# Random-bonding distribution of germanium oxidation states in GeO$_x$

**The statement.** In a randomly bonded GeO$_x$ network with $0\le x\le 2$, the fraction of Ge atoms with $n$ oxygen neighbours is

$$f_n=\binom4n p^n(1-p)^{4-n},\qquad p=\frac x2 .$$

If each Ge–O bond raises the core-level binding energy by $\Delta$, the centroid lies $2x\Delta$ above the elemental line and the shifts have variance $4p(1-p)\Delta^2$. A mixture of Ge and GeO$_2$ regions has the same centroid and the variance $16p(1-p)\Delta^2$.

The comments below take this statement phrase by phrase.

## 1. On "network"

Take $N$ Ge atoms and $xN$ oxygen atoms. Each Ge atom has four arms and each oxygen atom has two. Every arm is used, and there are no O–O bonds. A Ge–O bond therefore uses one Ge arm, and a Ge–Ge bond uses two. The formal oxidation number counts $+1$ for each Ge–O bond and 0 for each Ge–Ge bond, so it equals $n$.

## 2. On "$p=x/2$"

The $xN$ oxygen atoms have $2xN$ arms, and each of these ends on a Ge arm. There are $4N$ Ge arms in all. The fraction of Ge arms that lead to oxygen is

$$p=\frac{2xN}{4N}=\frac x2 .$$

Counting the same bonds atom by atom gives

$$\sum_n n f_n=4p=2x .$$

This holds for every arrangement that obeys the rules of comment 1. It fixes the mean of $n$; the separate $f_n$ need a further premise.

## 3. On "randomly bonded"

The further premise is that all ways of joining the arms under these rules are equally likely. Geometry is ignored, so joinings that link two arms of the same Ge atom, directly or through one oxygen atom, are counted too.

Let $M=2xN$ be the number of Ge arms that lead to oxygen. Once these $M$ arms are chosen, they can be attached to the oxygen arms in $M!$ ways. The other $4N-M$ arms are paired among themselves in a number of ways that depends on $4N-M$ alone. Each choice of $M$ arms thus has the same number of completions, and all choices are equally likely.

Now pick one Ge atom and name $n$ of its arms. The probability that these lead to oxygen and the other $4-n$ do not is

$$\frac{\binom{4N-4}{M-n}}{\binom{4N}{M}}=\frac{[M]_n\,[4N-M]_{4-n}}{[4N]_4},\qquad [a]_k=a(a-1)\cdots(a-k+1).$$

Let $N\to\infty$ at fixed $p=M/4N$. Numerator and denominator each have four factors. Dividing every factor by $4N$ gives the limit $p^n(1-p)^{4-n}$. There are $\binom4n$ ways to name the arms, which gives the binomial formula.

This is so far a probability for one atom. For the eight arms of two atoms, the same count tends to the product of two such probabilities. The covariance between the states of two atoms therefore tends to zero, and so does the variance of the fraction of atoms in state $n$. The fraction itself then converges in probability to $f_n$.

The three intermediate states peak one after another as oxygen is added, at $x=1/2$, $1$ and $3/2$ for $n=1$, 2 and 3, while $f_0$ only falls and $f_4$ only rises. The curves give the five binomial fractions $f_n$ of the randomly bonded network over the whole range $0\le x\le 2$.

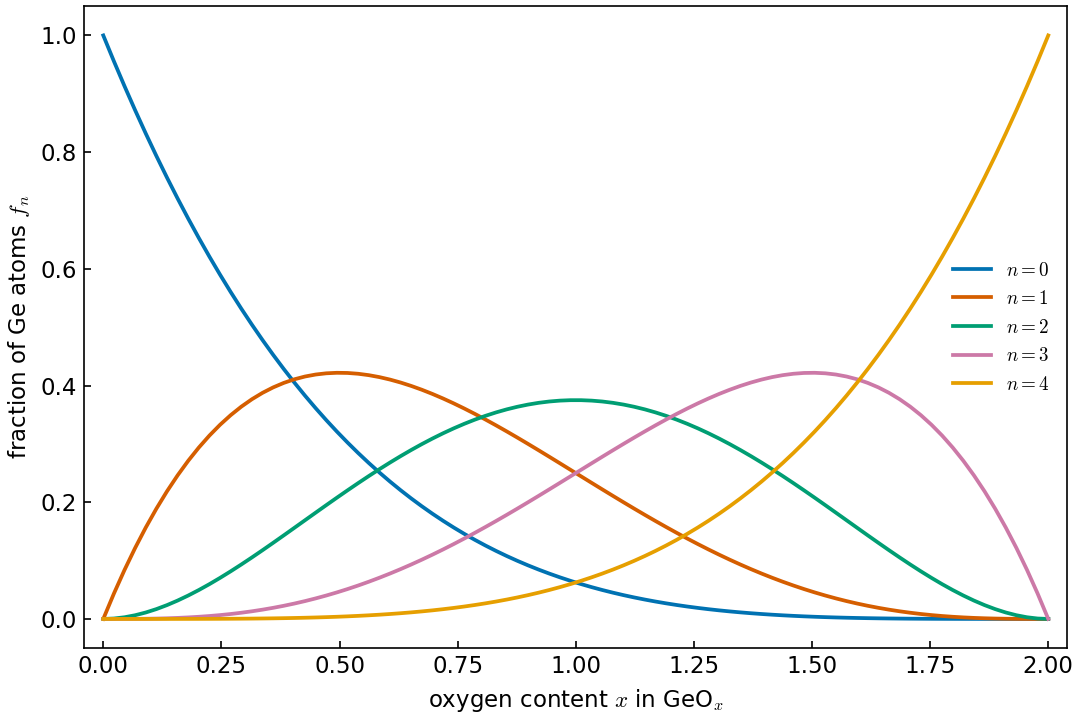

## 4. On the mean and variance of $n$

Collect the fractions in a generating function:

$$G(t)=\sum_{n=0}^4 f_n t^n=(1-p+pt)^4 .$$

Then $G(1)=1$, which is the normalisation. The derivatives are $G'(1)=\langle n\rangle=4p$ and $G''(1)=\langle n(n-1)\rangle=12p^2$. Hence

$$\operatorname{Var}n=12p^2+4p-16p^2=4p(1-p)=x(2-x).$$

## 5. On "centroid" and "variance"

Two premises turn atom counts into a spectrum. First, the shift is additive:

$$E_n=E_0+n\Delta,\qquad \Delta>0,$$

with larger $E_n$ meaning larger binding energy. Second, the mean detected intensity per film atom is the same for every $n$, so the film's intensity fractions equal $f_n$. The centroid and the variance of the shifts follow from comment 4:

$$\langle E_n\rangle-E_0=4p\Delta=2x\Delta,\qquad \operatorname{Var}E_n=4p(1-p)\Delta^2 .$$

Let each component also have the same line shape, centred on $E_n$ with finite variance $w^2$. An energy in the spectrum is then $E_n+u$, where $u$ has mean zero and is independent of $n$. Variances of independent terms add, so the whole spectrum has variance $w^2+4p(1-p)\Delta^2$. The common width $w^2$ must be subtracted before the variance is compared with the bonding model.

## 6. On "a mixture of Ge and GeO$_2$ regions"

Let the regions be so large that the fraction of atoms at their boundaries tends to zero. Then $n=0$ and $n=4$ are the states that remain. The bond count of comment 2 requires $4f_4=4p$, so $f_4=p$ and $f_0=1-p$. With $\langle n^2\rangle=16p$,

$$\operatorname{Var}n=16p-16p^2=16p(1-p).$$

The factor of four relative to random bonding comes from correlation between arms. Number the arms of each atom in random order, and let $b_i=1$ if arm $i$ leads to oxygen and $b_i=0$ otherwise. Each $b_i$ has mean $p$ and variance $p(1-p)$. For $0<p<1$, every pair has the same correlation coefficient $\rho$. Since $n=b_1+b_2+b_3+b_4$ contains 12 ordered pairs,

$$\operatorname{Var}n=4p(1-p)+12\rho\,p(1-p)=4p(1-p)(1+3\rho).$$

Random bonding has $\rho=0$. In the separated mixture all four arms of an atom agree, so $\rho=1$. Because $\rho\le1$, the separated mixture has the largest variance possible at its composition.

## 7. On a film that lies on Ge

A Ge substrate adds intensity at $n=0$. Let it supply a share $\beta$ of the total Ge intensity, with $0\le\beta<1$, and let its line coincide with the film's $E_0$. The observed fractions are

$$g_0=\beta+(1-\beta)f_0,\qquad g_n=(1-\beta)f_n\quad(n\ge1).$$

The mean becomes $4p(1-\beta)$. Using $\langle n^2\rangle_g=(1-\beta)\langle n^2\rangle_f$ and subtracting the square of the new mean gives

$$\operatorname{Var}_g n=(1-\beta)\operatorname{Var}_f n+16\beta(1-\beta)p^2 .$$

The second term is the same for both bonding models. For $0<p<1$, the ratio of the separated to the random variance is therefore

$$\frac{4(1-p)+4\beta p}{(1-p)+4\beta p},$$

which is below 4 as soon as $\beta>0$. The substrate weakens the variance as a test of bonding.

Ratios among the oxidised components are free of $\beta$. For random bonding with $0<p<1$,

$$\frac{g_2^2}{g_1g_3}=\frac{6^2}{4\cdot4}=\frac94,\qquad \frac{g_3^2}{g_2g_4}=\frac{4^2}{6\cdot1}=\frac83,$$

at every such composition. A third ratio returns the composition:

$$r=\frac{g_4}{g_3}=\frac{p}{4(1-p)}\quad\Longrightarrow\quad x=2p=\frac{8r}{1+4r}.$$

Elemental inclusions inside the film also add to $n=0$ and scale the other fractions by a common factor. These ratios do not reveal them, and $x$ is then the composition of the randomly bonded part.

## 8. A numerical illustration: GeO$_x$ on Ge

Consider a model film with given composition $x=$ 1.2, so that $p=$ 0.600. The shift per bond is assumed to be $\Delta=$ 0.8 eV, and the substrate share is assumed to be $\beta=$ 0.25. The intensity fractions are:

| $n$ | random, film alone | separated, film alone | random, with substrate | separated, with substrate |
|---|---|---|---|---|
| 0 | 0.0256 | 0.4000 | 0.2692 | 0.5500 |
| 1 | 0.1536 | 0 | 0.1152 | 0 |
| 2 | 0.3456 | 0 | 0.2592 | 0 |
| 3 | 0.3456 | 0 | 0.2592 | 0 |
| 4 | 0.1296 | 0.6000 | 0.0972 | 0.4500 |

For the film alone, both models put the centroid 1.92 eV above $E_0$. The standard deviation of the shifts is 0.784 eV for random bonding and 1.57 eV for the separated mixture.

With the substrate included, the common centroid moves to 1.44 eV above $E_0$. The standard deviations become 1.07 eV and 1.59 eV, and the variance ratio falls from 4 to 2.20.

The oxidised components of the random film give $r=$ 0.375, and $8r/(1+4r)$ returns $x=$ 1.20 without knowledge of $\beta$. The centroid cannot separate the two models here, whereas the intensities at $n=1,2,3$ can: they are positive for random bonding and zero for the separated mixture.